\section*{Partial-reset resistance of a heater-dominated mushroom cell}

\subsection*{Problem}

I consider a mushroom cell in which a layer of Ge-rich GeSbTe sits on a carbon heater, and I want the resistance that remains after one current pulse at twice the melting threshold. I represent the cell by a model with radial symmetry. The heater ends in a hemispherical contact of radius $a$. The phase-change layer fills the hemispherical shell $a<r<b$, and the counter electrode covers its outer surface $r=b$. The flat annulus that closes the shell passes neither heat nor charge. I write $I$ for the amplitude of the pulse and $I_m$ for the amplitude at which the hottest part of the layer just reaches the melting temperature.

My premises are the following.
\begin{enumerate}
\item The heater is a constant resistance $R_h$ lumped at the contact. Its whole Joule power $P=I^2R_h$ enters the layer, uniformly over the hemisphere $r=a$.
\item The cell is heater-dominated: I set the Joule heat released inside the layer to zero. Part (e) lifts this premise.
\item The pulse lasts until the temperature is stationary. Heat moves by Fourier conduction, with a constant conductivity $k_c$ in the crystal and $k_l$ in the melt. The counter electrode stays at $T_0$. The interfaces have no thermal or electrical resistance.
\item The layer is crystalline before the pulse and melts at a single temperature $T_m$, without change of volume or composition. When the pulse ends, all of the melt is quenched to the amorphous phase, and the rest stays crystalline.
\item The read current is too small to heat the layer or change its phase. Both solid phases are ohmic, with resistivities $\rho_a$ (amorphous) and $\rho_c$ (crystalline).
\end{enumerate}

The electrode temperature is given as $T_0=300$ K. All entries of the following table are assumed, round parameters of the model. The numbers that I obtain from them belong to this model and are not properties of GeSbTe or of carbon.

\begin{center}
\begin{tabular}{lll}
\hline
Assumed parameter & Symbol & Value \\
\hline
Contact radius & $a$ & 20 nm \\
Radius of the counter electrode & $b$ & 100 nm \\
Heater resistance & $R_h$ & 5 k$\Omega$ \\
Melting temperature & $T_m$ & 900 K \\
Thermal conductivity, crystal & $k_c$ & 1 W/(m\,K) \\
Thermal conductivity, melt & $k_l$ & 3 W/(m\,K) \\
Resistivity, amorphous phase & $\rho_a$ & 1 $\Omega$\,m \\
Resistivity, crystal & $\rho_c$ & 50 $\Omega\,\mu$m \\
\hline
\end{tabular}
\end{center}

I set myself five tasks.
\begin{enumerate}
\item[(a)] Find the threshold current $I_m$.
\item[(b)] Find the radius of the melt and the temperature of the contact at $I=2I_m$.
\item[(c)] Derive the read resistance $R(I)$ of the layer, evaluate it at $2I_m$, and find its limits for large current and for a thick layer.
\item[(d)] Find the change of $R$ caused by a current error of $\pm 5\,\%$ at $2I_m$. Then find the currents that divide the range from the crystalline state to this state into three equal steps of resistance, and the tolerance of each current.
\item[(e)] Restore the Joule heat of the layer and find how far it moves the answer to (c).
\end{enumerate}

\subsection*{Solution}

\subsubsection*{One coordinate for heat and charge}

A radial flow runs parallel to the flat face of the shell, so it satisfies the insulating condition there. The conditions on the two hemispheres are uniform. I therefore take the temperature and the electric potential to be functions of $r$.

A thin hemispherical shell has area $2\pi r^2$ and thickness $dr$. With resistivity $\rho$ its resistance is $\rho\,dr/(2\pi r^2)$, and successive shells are in series. This leads me to define
\begin{equation}
u(r)=\int_r^b\frac{dr'}{2\pi r'^2}=\frac{1}{2\pi}\left(\frac1r-\frac1b\right).
\label{eq:u}
\end{equation}
The coordinate $u$ has the dimension of an inverse length. It vanishes at the counter electrode and grows inward to the value $G=u(a)$ at the contact:
\begin{equation}
G=\frac{1}{2\pi}\left(\frac{1}{20\ \mathrm{nm}}-\frac{1}{100\ \mathrm{nm}}\right)=6.37\ \mu\mathrm{m}^{-1}.
\label{eq:G}
\end{equation}
A uniform shell between the radii $r_1<r_2$ then has the electrical resistance
\begin{equation}
R_{12}=\rho\,[u(r_1)-u(r_2)].
\label{eq:shell}
\end{equation}

I let $Q$ be the total heat flow through the hemisphere of radius $r$, counted positive outward. Since $du/dr=-1/(2\pi r^2)$, Fourier's law with local conductivity $k$ becomes
\begin{equation}
Q=-2\pi r^2k\,\frac{dT}{dr}=k\,\frac{dT}{du}.
\label{eq:fourier}
\end{equation}
In the stationary state no heat is stored, and a melt front at rest takes up no latent heat. By premise 2 there is no source in the layer. Hence $Q=P$ at every radius, on both sides of a front, and within each phase the temperature is linear in $u$.

\subsubsection*{(a) Threshold current}

Below threshold the whole layer is crystalline. I integrate Eq.~\eqref{eq:fourier} from the counter electrode, where $u=0$ and $T=T_0$, and find
\begin{equation}
T=T_0+\frac{P\,u}{k_c}.
\label{eq:Tcrystal}
\end{equation}
The temperature is highest at the contact, where $u=G$. The thermal resistance seen by the heater is thus $G/k_c=6.37$ K/$\mu$W. Melting begins when the contact has risen by $\Delta T=T_m-T_0=600$ K, which takes the power
\begin{equation}
P_m=\frac{k_c\,\Delta T}{G}
=\frac{1\ \mathrm{W\,m^{-1}K^{-1}}\times 600\ \mathrm{K}}{6.37\ \mu\mathrm{m}^{-1}}
=94.2\ \mu\mathrm{W}.
\label{eq:Pm}
\end{equation}
With $P_m=I_m^2R_h$ the threshold current is
\begin{equation}
I_m=\sqrt{\frac{k_c\,\Delta T}{G\,R_h}}
=\sqrt{\frac{94.2\ \mu\mathrm{W}}{5\ \mathrm{k}\Omega}}
=137\ \mu\mathrm{A}.
\label{eq:Im}
\end{equation}
The pulse of the problem therefore has the amplitude $I=2I_m=275\ \mu$A. It drops 1.37 V across the heater and delivers $P=4P_m=377\ \mu$W to the layer.

\subsubsection*{(b) Melt radius and contact temperature}

Because $Q$ is positive, Eq.~\eqref{eq:fourier} makes the temperature fall monotonically from the contact to the counter electrode. Above threshold there is consequently one radius $r_m$ at which $T=T_m$. The melt occupies $a<r<r_m$ and the crystal occupies $r_m<r<b$.

The crystal still carries the whole power and is still held at $T_0$ on its outer surface, so Eq.~\eqref{eq:Tcrystal} holds in it. At the front, where I write $u_m=u(r_m)$, this gives
\begin{equation}
k_c\,\Delta T=P\,u_m .
\label{eq:front}
\end{equation}
By Eq.~\eqref{eq:Pm} the left side also equals $P_mG$. Dividing by $PG$, I obtain the position of the front as a fraction of the full range of $u$:
\begin{equation}
s\equiv\frac{u_m}{G}=\frac{P_m}{P}=\left(\frac{I_m}{I}\right)^2,\qquad I\ge I_m .
\label{eq:s}
\end{equation}
The conductivity of the melt does not appear, because the melt passes on the power $P$ whatever its conductivity. If I let the conductivity of the crystal depend on temperature, integration of Eq.~\eqref{eq:fourier} replaces $k_c\Delta T$ by $\int_{T_0}^{T_m}k_c(T)\,dT$ in both Eq.~\eqref{eq:Pm} and Eq.~\eqref{eq:front}. That integral is independent of the current, so it changes $I_m$ and leaves Eq.~\eqref{eq:s} as it stands.

To return to the radius I insert Eq.~\eqref{eq:u} into $u_m=sG$:
\begin{equation}
\frac{1}{r_m}=\frac{s}{a}+\frac{1-s}{b}.
\label{eq:rm}
\end{equation}
At $I=2I_m$ I have $s=1/4$, and
\begin{equation}
r_m=\frac{4ab}{b+3a}
=\frac{4\times 20\ \mathrm{nm}\times 100\ \mathrm{nm}}{160\ \mathrm{nm}}
=50\ \mathrm{nm}.
\end{equation}
The molten shell is 30 nm thick, and 50 nm of crystal separate it from the counter electrode.

Inside the melt I integrate Eq.~\eqref{eq:fourier} inward from the front and get $T=T_m+P(u-u_m)/k_l$. At the contact $u-u_m=G(1-s)$, while $PG=k_c\Delta T/s$ by Eq.~\eqref{eq:front}. The contact temperature is therefore
\begin{equation}
T(a)=T_m+\frac{k_c}{k_l}\,\Delta T\left[\left(\frac{I}{I_m}\right)^2-1\right].
\label{eq:Ta}
\end{equation}
At twice the threshold the square bracket equals 3, so that
\begin{equation}
T(a)=900\ \mathrm{K}+\frac{1\ \mathrm{W\,m^{-1}K^{-1}}}{3\ \mathrm{W\,m^{-1}K^{-1}}}\times 600\ \mathrm{K}\times 3=1500\ \mathrm{K}.
\end{equation}

\subsubsection*{(c) Read resistance}

By premise 4 the quench turns the region $a<r<r_m$ into an amorphous shell. This shell covers the whole contact, so the read current crosses it and the remaining crystal in series. I denote by $R$ the resistance of the layer without the heater. From Eq.~\eqref{eq:shell}, the fully amorphous and the fully crystalline layer have the resistances
\begin{equation}
R_a=\rho_aG=1\ \Omega\,\mathrm{m}\times 6.37\ \mu\mathrm{m}^{-1}=6.37\ \mathrm{M}\Omega,
\end{equation}
\begin{equation}
R_c=\rho_cG=50\ \Omega\,\mu\mathrm{m}\times 6.37\ \mu\mathrm{m}^{-1}=318\ \Omega .
\end{equation}
The amorphous shell spans the interval from $u_m$ to $G$. With Eq.~\eqref{eq:s} its resistance is
\begin{equation}
R_{\mathrm{am}}=\rho_a(G-u_m)
=\frac{\rho_a}{2\pi}\left(\frac1a-\frac1b\right)\left[1-\left(\frac{I_m}{I}\right)^2\right].
\label{eq:Ram}
\end{equation}
The crystal spans the interval from $0$ to $u_m$ and adds $\rho_cu_m=R_cs$. The sum is the partial-reset curve,
\begin{equation}
R(I)=R_a-(R_a-R_c)\left(\frac{I_m}{I}\right)^2,\qquad I\ge I_m .
\label{eq:R}
\end{equation}
For $I\le I_m$ nothing melts and $R=R_c$, which joins Eq.~\eqref{eq:R} continuously at threshold. I define the reset fraction $f$ as the part of the resistance window that the pulse has covered:
\begin{equation}
f\equiv\frac{R-R_c}{R_a-R_c}=1-\left(\frac{I_m}{I}\right)^2 .
\label{eq:f}
\end{equation}
The dimensions, the thermal data and the heater resistance enter $f$ through the single quantity $I_m$. This follows because the same coordinate $u$ measures both the temperature drop during the pulse and the resistance during the read.

At $I=2I_m$ the reset fraction is $3/4$, and
\begin{equation}
R=\tfrac34R_a+\tfrac14R_c
=4.77\ \mathrm{M}\Omega+79.6\ \Omega
=4.77\ \mathrm{M}\Omega .
\label{eq:answer}
\end{equation}
With the heater in series, the resistance between the terminals is 4.78 M$\Omega$. The amorphous share of the volume of the layer is $(r_m^3-a^3)/(b^3-a^3)=11.8\,\%$. This share supplies three quarters of $R_a$ because the integrand of Eq.~\eqref{eq:u} is largest next to the contact.

Equations \eqref{eq:rm}, \eqref{eq:Ta} and \eqref{eq:R} give the following points of the curve, each for one pulse applied to the crystalline cell.

\begin{center}
\begin{tabular}{ccccc}
\hline
$I/I_m$ & $I$ ($\mu$A) & $r_m$ (nm) & $T(a)$ (K) & $R$ (k$\Omega$) \\
\hline
1 & 137 & 20.0 & 900 & 0.318 \\
1.1 & 151 & 23.2 & 942 & 1105 \\
1.5 & 206 & 36 & 1150 & 3537 \\
2 & 275 & 50 & 1500 & 4775 \\
2.5 & 343 & 61.0 & 1950 & 5348 \\
\hline
\end{tabular}
\end{center}

For large current $s$ tends to zero, the front approaches the counter electrode, and $R$ saturates at $R_a$. The remaining gap is $R_a-R=(R_a-R_c)P_m/P$, so each doubling of the power halves it.

For a thick layer I let $b\to\infty$ at fixed $I/I_m$. Then $G\to1/(2\pi a)$, and Eqs.~\eqref{eq:Im} and \eqref{eq:rm} become
\begin{equation}
I_m=\sqrt{\frac{2\pi a\,k_c\,\Delta T}{R_h}},\qquad r_m=a\left(\frac{I}{I_m}\right)^2 .
\end{equation}
Equation \eqref{eq:Ram} reduces to
\begin{equation}
R_{\mathrm{am}}=\frac{\rho_a}{2\pi a}\left[1-\left(\frac{I_m}{I}\right)^2\right].
\label{eq:thick}
\end{equation}
Here the melt radius grows without bound as the current rises, while the resistance saturates at $\rho_a/(2\pi a)$, the full spreading resistance of the contact in an amorphous half-space. With my data this limit is 7.96 M$\Omega$ and the threshold is 123 $\mu$A. At twice that threshold the melt reaches $4a=80$ nm and the shell has 5.97 M$\Omega$. Relative to the thick layer, an electrode at finite $b$ multiplies the resistance at given $I/I_m$ by $1-a/b=0.80$ and divides the threshold current by the square root of that factor.

The plot below shows the read resistance of Eq.~\eqref{eq:R} against the pulse amplitude for my cell, with $b=100$ nm, and for the thick layer, both with $a=20$ nm and the other parameters unchanged. Each curve rises steeply from its threshold and then flattens, and my cell has covered three quarters of its resistance window at the marked current $2I_m=275\ \mu$A. The thick layer starts to melt earlier, at 123 $\mu$A instead of 137 $\mu$A, and saturates higher, at 7.96 M$\Omega$ instead of 6.37 M$\Omega$.

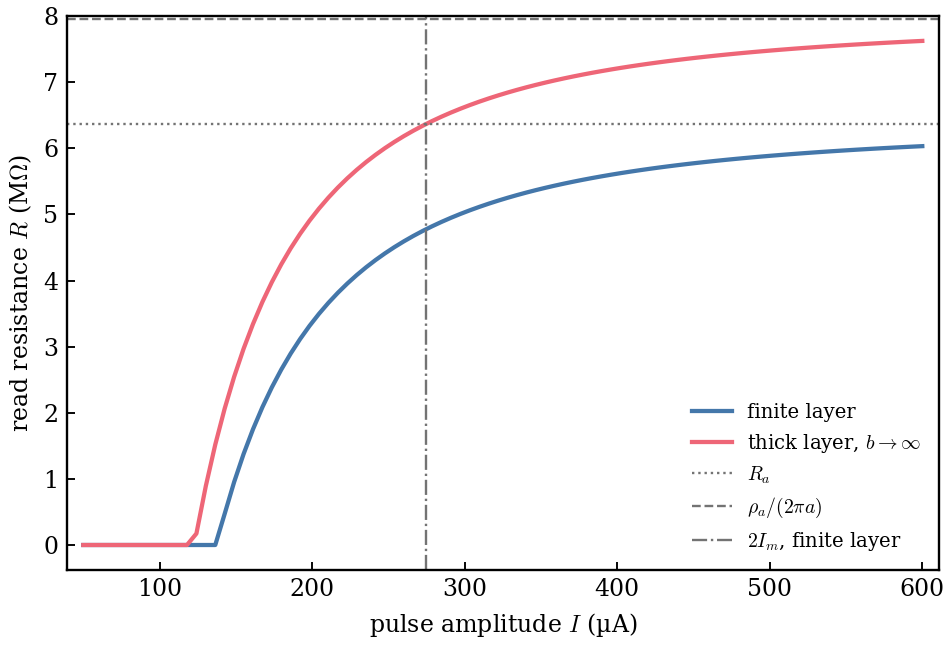

\subsubsection*{(d) Current errors and intermediate levels}

Differentiating Eq.~\eqref{eq:R}, I find the slope of the curve:
\begin{equation}
\frac{dR}{dI}=\frac{2(R_a-R_c)}{I_m}\left(\frac{I_m}{I}\right)^3 .
\label{eq:slope}
\end{equation}
Just above threshold it is 92.7 k$\Omega/\mu$A. At $2I_m$ it is one eighth of that, 11.6 k$\Omega/\mu$A. With $\kappa=\rho_c/\rho_a$, the relative change of resistance per relative change of current is
\begin{equation}
S=\frac{I}{R}\,\frac{dR}{dI}=\frac{2(1-\kappa)}{(I/I_m)^2-1+\kappa}.
\label{eq:S}
\end{equation}
At twice the threshold $S=0.667$, and its limit for $\kappa\to0$ is $2/3$. To first order the stated current error therefore changes the resistance by $\pm 3.33\,\%$. Inserting the two currents into Eq.~\eqref{eq:R} itself, I obtain 4.92 M$\Omega$ for the high pulse and 4.60 M$\Omega$ for the low pulse. These are a rise of $3.10\,\%$ and a fall of $3.60\,\%$. The fall exceeds the rise because the slope in Eq.~\eqref{eq:slope} decreases with current.

To reach a chosen reset fraction I invert Eq.~\eqref{eq:f}:
\begin{equation}
I_f=\frac{I_m}{\sqrt{1-f}} .
\label{eq:inverse}
\end{equation}
Three equal steps from the crystalline state to the state of Eq.~\eqref{eq:answer} have $f=1/4$, $1/2$ and $3/4$. They require $I_f/I_m=2/\sqrt3$, $\sqrt2$ and $2$. I count a level as correctly written when its reset fraction lies within half a step, that is within $1/8$, of the target. Applying Eq.~\eqref{eq:inverse} to $f-1/8$ and $f+1/8$ gives the allowed currents,
\begin{equation}
\sqrt{\frac{1-f}{1-f+1/8}}<\frac{I}{I_f}<\sqrt{\frac{1-f}{1-f-1/8}} .
\label{eq:window}
\end{equation}
The targets and their tolerances are as follows.

\begin{center}
\begin{tabular}{ccccc}
\hline
$f$ & $I_f$ ($\mu$A) & $R$ (M$\Omega$) & Allowed deficit (\%) & Allowed excess (\%) \\
\hline
$1/4$ & 159 & 1.59 & 7.4 & 9.5 \\
$1/2$ & 194 & 3.18 & 10.6 & 15.5 \\
$3/4$ & 275 & 4.77 & 18.4 & 41.4 \\
\hline
\end{tabular}
\end{center}

Both tolerances widen from each level to the next, so the level $f=1/4$ sets the required precision of the current. The stated error of $\pm 5\,\%$ lies inside the window of all three levels.

\subsubsection*{(e) Joule heat in the layer}

I now drop premise 2 and assume that, during the pulse, the melt and the crystal both have the resistivity $\rho_c$. The ratio of the power released in the layer to the power released in the heater is then
\begin{equation}
\epsilon=\frac{R_c}{R_h}=\frac{318\ \Omega}{5\ \mathrm{k}\Omega}=0.0637.
\end{equation}
I keep the symbol $I_m$ for the value in Eq.~\eqref{eq:Im} and mark the corrected quantities with a tilde. The heat crossing a given hemisphere is the heater power plus the Joule power of the material inside that hemisphere. By Eq.~\eqref{eq:shell} this material has the resistance $\rho_c(G-u)$, so
\begin{equation}
Q(u)=I^2\left[R_h+\rho_c(G-u)\right]=I^2R_h\left[1+\epsilon\left(1-\frac uG\right)\right].
\end{equation}
The flow is still positive, and there is still a single front. Integrating Eq.~\eqref{eq:fourier} through the crystal, from $u=0$ to the front at $u=\tilde sG$, I get
\begin{equation}
k_c\,\Delta T=I^2R_hG\left[(1+\epsilon)\tilde s-\frac{\epsilon}{2}\tilde s^2\right].
\end{equation}
By Eq.~\eqref{eq:Im} the left side is $I_m^2R_hG$. With $s=(I_m/I)^2$ as before, the front obeys
\begin{equation}
(1+\epsilon)\tilde s-\frac{\epsilon}{2}\tilde s^2=s .
\label{eq:quadratic}
\end{equation}
Melting begins at $\tilde s=1$, which lowers the threshold to
\begin{equation}
\tilde I_m=\frac{I_m}{\sqrt{1+\epsilon/2}}=135\ \mu\mathrm{A}.
\end{equation}
The left side of Eq.~\eqref{eq:quadratic} has the derivative $1+\epsilon(1-\tilde s)$, which is positive for $0\le\tilde s\le1$. For each current above $\tilde I_m$ there is thus one root in that interval, the smaller root of the quadratic:
\begin{equation}
\tilde s=\frac{2s}{1+\epsilon+\sqrt{(1+\epsilon)^2-2\epsilon s}} .
\label{eq:stilde}
\end{equation}
The read is unchanged, so $\tilde R=R_a-(R_a-R_c)\tilde s$ and $\tilde f=1-\tilde s$.

To bound the correction I write Eq.~\eqref{eq:quadratic} as $\tilde s\,[1+\epsilon(1-\tilde s/2)]=s$. The square bracket lies between $1$ and $1+\epsilon$, so $s/(1+\epsilon)\le\tilde s\le s$. For every $I\ge I_m$ it follows that
\begin{equation}
0\le\tilde f-f\le\frac{\epsilon}{1+\epsilon}\left(\frac{I_m}{I}\right)^2 .
\label{eq:bound}
\end{equation}
Equation \eqref{eq:R} is therefore recovered as $\epsilon\to0$, and in this model heater domination means $R_c\ll R_h$.

At the original current of 275 $\mu$A, where $s=1/4$, Eq.~\eqref{eq:stilde} gives $\tilde s=0.237$. The front moves out to 51.4 nm and the resistance becomes 4.86 M$\Omega$, higher than in Eq.~\eqref{eq:answer} by $1.8\,\%$. The reset fraction rises by 0.0133, within the bound of 0.0150 from Eq.~\eqref{eq:bound}. Expansion of Eq.~\eqref{eq:stilde} gives $\tilde s=s[1-\epsilon(1-s/2)]+O(\epsilon^2)$, so at this current
\begin{equation}
\tilde f=\frac34+\frac{7}{32}\,\epsilon+O(\epsilon^2).
\end{equation}

If I instead set the pulse to twice the corrected threshold, $I=2\tilde I_m$, then $s=(1+\epsilon/2)/4$, and the same expansion gives
\begin{equation}
\tilde f=\frac34+\frac{3}{32}\,\epsilon+O(\epsilon^2).
\end{equation}
For this pulse Eq.~\eqref{eq:stilde} yields 4.81 M$\Omega$, which is $0.76\,\%$ above Eq.~\eqref{eq:answer}. Measuring the current in units of the corrected threshold thus removes more than half of the shift.

\subsection*{Answer}

Under premises 1 to 5 and with the assumed parameters, the model cell begins to melt at $I_m=137\ \mu$A. A pulse of $2I_m=275\ \mu$A heats the contact to 1500 K and leaves an amorphous shell of outer radius 50 nm. The layer then reads $R=4.77$ M$\Omega$, three quarters of the way from $R_c=318\ \Omega$ to the saturation value $R_a=6.37$ M$\Omega$. The Joule heat of the layer, included as in part (e), raises the resistance at this current by $1.8\,\%$.